# Fan power with filters and long ducts in series: square law, cube law or something between?

**Question.** A central air handler recirculates the air of a lithography bay through a filter bank and 200 m of duct. The pressure loss of the filters is proportional to the flow $Q$, which taken alone gives a fan power proportional to $Q^2$. The loss of the ducts is proportional to $Q^2$, which taken alone gives $Q^3$. My loop has both in series. Which exponent applies, and how much fan power do I save when I lower the flow from 10 m³/s to 6 m³/s?

---

**Answer.** The exponent depends on the flow. With a total loss $\Delta p=aQ+bQ^2$ and a constant fan efficiency $e$,

$$P=\frac{aQ^2+bQ^3}{e},\qquad n\equiv\frac{d\ln P}{d\ln Q}=2+\frac{bQ}{a+bQ}.$$

The fraction is the ducts' share of the pressure loss, so $n$ lies between 2 and 3. The seven problems below derive this and then work out your loop.

**Conventions and premises.** $Q>0$ is the volume flow, and pressure losses are counted positive. The air has constant density $\rho$, the flow is steady, and the loop is closed and free of leaks. The flow is changed through the fan speed, while filters, ducts and damper positions stay as they are. The coefficients $a$ and $b$ are positive and independent of $Q$. The efficiency $e$ is the mechanical power given to the air divided by the power $P$ that the fan drive draws, and it is the same at all flows considered.

## Problem 1: From the parts to $a$ and $b$

A filter bank of total face area $A_f$ has the loss $\Delta p_f=Wu$, where $u$ is its uniform face velocity and $W$ a constant. It is in series with a round duct of diameter $D$ and total length $L$. The mean velocity in the duct is $v$, the wall shear stress is $\tau=\lambda\rho v^2/8$, and bends and transitions add a loss $K\rho v^2/2$. The friction factor $\lambda$ and the coefficient $K$ are constants. Find the pressure rise that the fan must supply.

### Solution

Let $p_t$ be the total pressure, $p+\rho v_{\rm loc}^2/2+\rho g z$, averaged over a cross-section with the local volume flow as weight. Here $v_{\rm loc}$ is the local speed and $z$ the height. One trip around the closed loop leads back to the same $p_t$. The rise across the fan therefore equals the sum of all losses:

$$\Delta p=\Delta p_f+\Delta p_d .$$

Because the parts are in series and the density is constant, the same $Q$ passes through each of them.

*Filters.* The face velocity is $u=Q/A_f$, so

$$\Delta p_f=aQ,\qquad a=\frac{W}{A_f}.$$

*Straight duct.* In fully developed flow the velocity profile does not change along the duct, so the air's momentum does not change either. The force from the pressure loss then balances the wall friction:

$$\Delta p_{\rm straight}\,\frac{\pi D^2}{4}=\tau\,\pi D L
\quad\Rightarrow\quad
\Delta p_{\rm straight}=\frac{4\tau L}{D}=\lambda\frac{L}{D}\,\frac{\rho v^2}{2}.$$

*Whole duct.* Adding the bends and transitions and inserting $v=4Q/(\pi D^2)$ gives

$$\Delta p_d=\left(\lambda\frac{L}{D}+K\right)\frac{\rho v^2}{2}=bQ^2,
\qquad
b=\frac{8\rho}{\pi^2D^4}\left(\lambda\frac{L}{D}+K\right).$$

The fan must supply $\Delta p=aQ+bQ^2$. A larger filter area lowers $a$, and a longer duct raises $b$.

## Problem 2: From pressure to power

Find the power drawn by the fan drive, and split it into a filter part and a duct part.

### Solution

Through a cross-section, pressure work, kinetic energy and potential energy are carried at the rate

$$\int\left(p+\tfrac12\rho v_{\rm loc}^2+\rho g z\right)v_\perp\,dA=Q\,p_t ,$$

where $v_\perp$ is the velocity component normal to the section. The equality is the definition of the weighted average $p_t$. Between its inlet and its outlet the fan raises this rate by $Q\,\Delta p$, which is the mechanical power given to the air. Dividing by the efficiency gives the power drawn:

$$P=\frac{Q\,\Delta p}{e}=\frac{aQ^2}{e}+\frac{bQ^3}{e}\equiv P_f+P_d .$$

The factor $Q$ in front of $\Delta p$ raises each power of the flow by one. A linear pressure loss thus becomes a quadratic power, and a quadratic loss becomes a cubic power.

## Problem 3: The local exponent

The local exponent $n$ is the slope of $\ln P$ against $\ln Q$. For a small relative change of flow, the relative change of power is $n$ times as large to first order. Find $n$, its bounds, and the flow at which it is halfway between them.

### Solution

Since $d\ln Q=dQ/Q$,

$$n=\frac{Q}{P}\frac{dP}{dQ}
=\frac{Q\,(2aQ+3bQ^2)/e}{(aQ^2+bQ^3)/e}
=\frac{2a+3bQ}{a+bQ}.$$

The constant efficiency cancels. Writing the numerator as $2(a+bQ)+bQ$ gives

$$\boxed{\,n=2+s,\qquad s=\frac{bQ}{a+bQ}=\frac{\Delta p_d}{\Delta p_f+\Delta p_d}\,}$$

The quantity $s$ is the ducts' share of the pressure loss. It is also their share of the power, because both parts of $P$ contain the same factor $Q/e$. The exponent is therefore a weighted mean,

$$n=\frac{2P_f+3P_d}{P_f+P_d}.$$

For positive $a$, $b$ and $Q$ the share satisfies $0<s<1$, hence $2<n<3$. Within the model,

$$\lim_{Q\to0}n=2,\qquad \lim_{Q\to\infty}n=3 .$$

The first is the filter limit and the second the duct limit. The halfway value $n=5/2$ requires $s=1/2$, which means $bQ=a$. It occurs at

$$Q_*=\frac ab ,$$

the flow at which filters and ducts have equal losses.

The exponent also changes with the flow:

$$\frac{dn}{d\ln Q}=\frac{abQ}{(a+bQ)^2}=s(1-s)>0 .$$

Lowering the flow thus lowers the exponent. Two pressure differences measured at one flow, across the filters and across the ducts, suffice to find $n$ there.

## Problem 4: A large change of flow

The flow changes from $Q_0$ to $rQ_0$. Let $s_0$ be the duct share at $Q_0$ and $n_0=2+s_0$. Find the power ratio $\mathcal R=P(rQ_0)/P(Q_0)$, and compare it with the estimate $r^{n_0}$, which keeps the exponent fixed at its initial value.

### Solution

From the power law of Problem 2,

$$\mathcal R=\frac{r^2(a+brQ_0)}{a+bQ_0}=r^2\left(1-s_0+s_0r\right).$$

Adding up the local exponent gives the same ratio. With $x$ as the running flow,

$$\ln\mathcal R=\int_{Q_0}^{rQ_0}\left(\frac2x+\frac{b}{a+bx}\right)dx
=2\ln r+\ln\frac{a+brQ_0}{a+bQ_0}.$$

To compare with the fixed exponent, write

$$\mathcal R-r^{n_0}=r^2g(r),\qquad g(r)=1-s_0+s_0r-r^{s_0}.$$

Here $g(1)=0$ and $g'(r)=s_0\left(1-r^{s_0-1}\right)$. Because $0<s_0<1$, this derivative is negative for $r<1$ and positive for $r>1$. So $g$ has its minimum, zero, at $r=1$, and

$$\mathcal R>r^{n_0}\qquad\text{for every } r>0,\ r\neq1 .$$

The fixed exponent underestimates the new power, whether the flow is lowered or raised. For a reduction, $r<1$, the estimates are ordered as

$$r^3<r^{n_0}<\mathcal R<r^2 .$$

The mean exponent of the whole step is

$$\bar n=\frac{\ln\mathcal R}{\ln r}=2+\frac{\ln(1-s_0+s_0r)}{\ln r}.$$

It is the average of $n$ over $\ln Q$, so it lies between the local exponents at the two ends.

## Problem 5: The exponent from two power readings

A different loop that meets the same premises has no pressure taps. In a made-up pair of readings its fan draws 8.0 kW at full flow and 4.4 kW at 0.8 of full flow. Find the duct share and the exponent at full flow. How far does a relative error of 0.01 in the power ratio shift the result?

### Solution

Solving $\mathcal R=r^2[1-s_0(1-r)]$ for the share gives

$$s_0=\frac{1-\mathcal R/r^2}{1-r}.$$

The readings have the ratio $\mathcal R=$ 0.550. For this $r$ the model allows ratios between $r^3=$ 0.512 and $r^2=$ 0.640, and the measured ratio lies inside this interval. The result is

- duct share $s_0=$ 0.703,
- local exponent $n_0=$ 2.70.

The share is linear in $\mathcal R$. A relative error $\varepsilon$ in the ratio therefore shifts it by

$$|\delta s_0|=\frac{\mathcal R\,|\varepsilon|}{r^2(1-r)},$$

which is 0.043 here. The exponent shifts by the same amount, since $n_0=2+s_0$. The factor $1-r$ in the denominator shows that two closely spaced flows amplify the reading error.

A ratio outside the interval from $r^3$ to $r^2$ would give a share below 0 or above 1. With correct readings, it would mean that at least one premise fails, such as the constant efficiency.

## Problem 6: Alternating flow against steady flow

A fan runs half of the time at $Q_m+d$ and half of the time at $Q_m-d$, with $0<d<Q_m$. The flow is steady in each half, and the switching takes no time. Compare the mean power with that of a fan running at $Q_m$ throughout, which moves the same volume of air.

### Solution

The averages of the two powers of the flow are

$$\tfrac12\left[(Q_m+d)^2+(Q_m-d)^2\right]=Q_m^2+d^2,$$

$$\tfrac12\left[(Q_m+d)^3+(Q_m-d)^3\right]=Q_m^3+3Q_md^2 .$$

Multiplying the first by $a/e$ and the second by $b/e$, adding them, and subtracting $P(Q_m)$ gives

$$\overline P-P(Q_m)=\frac{(a+3bQ_m)\,d^2}{e}>0 .$$

For equal air volume, the steady flow needs less energy. An alternating schedule still saves energy compared with running at the higher flow throughout, because $P$ increases with $Q$.

## Problem 7: The central air handler with long ducts

Now your loop. The full flow is $Q_0=$ 10 m³/s and the reduced flow 6 m³/s. Take a filter face area of 25 m², a duct diameter of 1.1 m and a total duct length of 200 m, supply and return together.

The remaining parameters are assumed model values:

| Assumed parameter | Value |
|---|---|
| filter coefficient $W$ | 500 Pa s/m |
| friction factor $\lambda$ | 0.02 |
| sum of loss coefficients $K$ | 2 |
| air density $\rho$ | 1.2 kg/m³ |
| efficiency $e$ | 0.6 |

Find (a) the exponent at full flow, (b) the saving at reduced flow, (c) the duct length above which the exponent exceeds 5/2, (d) the effect of a doubled filter coefficient, and (e) the mean power when the two flows alternate in equal halves of the day.

### Solution

**(a) Exponent at full flow.** Problem 1 gives

- $a=$ 20 Pa s/m³,
- $b=$ 3.74 Pa s²/m⁶.

At full flow the filters lose 200 Pa and the ducts 374 Pa. The fan drive draws

$P_0=Q_0(\Delta p_f+\Delta p_d)/e=$ 9.57 kW.

The duct share is $s_0=$ 0.652, so the local exponent is

$n_0=2+s_0=$ **2.65**.

**(b) Saving at reduced flow.** The flow ratio is $r=$ 0.600. Four ways of estimating the new power compare as follows:

| Rule | Power ratio | Power in kW |
|---|---|---|
| cube law, $r^3$ | 0.216 | 2.07 |
| fixed exponent, $r^{n_0}$ | 0.258 | 2.47 |
| filters and ducts, $r^2(1-s_0+s_0r)$ | 0.266 | 2.55 |
| square law, $r^2$ | 0.360 | 3.45 |

The third row follows from the full loss law. The reduction saves 7.03 kW, or 73.4 % of the full-flow power. The order of the rows is the one proved in Problem 4. The cube law promises too large a saving, and the square law too small a one.

Compared with the square law and the cube law, both matched to the loop's power at 10 m³/s, the fan power for filters and ducts in series lies between the two at every lower flow above zero. The coefficients $a=$ 20 Pa s/m³ and $b=$ 3.74 Pa s²/m⁶ and the efficiency $e=$ 0.6 are held fixed, and the vertical line marks the reduced flow of 6 m³/s.

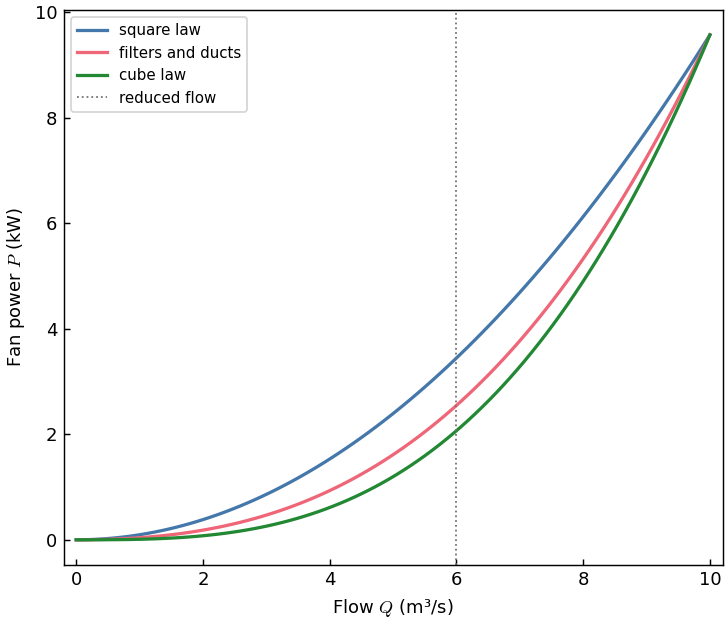

At the reduced flow the local exponent has fallen to 2.53. The mean exponent of the whole step is 2.59, between the two end values.

**(c) What "long" means here.** At full flow the exponent exceeds 5/2 when the ducts lose more than the filters:

$$\left(\lambda\frac LD+K\right)\frac{\rho v_0^2}{2}>aQ_0
\quad\Longleftrightarrow\quad
L>L_{1/2}=\frac D\lambda\left(\frac{2aQ_0}{\rho v_0^2}-K\right).$$

With the duct velocity $v_0=$ 10.5 m/s, this length is $L_{1/2}=$ 55.6 m. Your duct is longer, so at full flow its exponent is closer to the duct limit 3 than to the filter limit 2.

**(d) Doubled filter coefficient.** Suppose collected dust doubles $W$ while the fan speed is adjusted to keep the full flow. The filter loss doubles and the duct loss stays the same. The full-flow power rises to 12.9 kW, while the exponent falls to 2.48. The same reduction of flow now leaves 29.0 % of the new full-flow power, compared with 26.6 % before. At a given flow and with unchanged ducts, a larger filter coefficient raises the power but lowers its relative sensitivity to the flow, the exponent $n$.

**(e) Alternating flow.** With half of the day at each flow, the mean power is 6.06 kW. A steady flow of 8 m³/s moves the same daily air volume for 5.33 kW. The difference of 0.732 kW is the term $(a+3bQ_m)d^2/e$ from Problem 6, with $d=$ 2 m³/s.

For your loop with the assumed parameters, the exponent is thus 2.65 at full flow and 2.53 at the reduced flow, and the reduction lowers the fan power from 9.57 kW to 2.55 kW.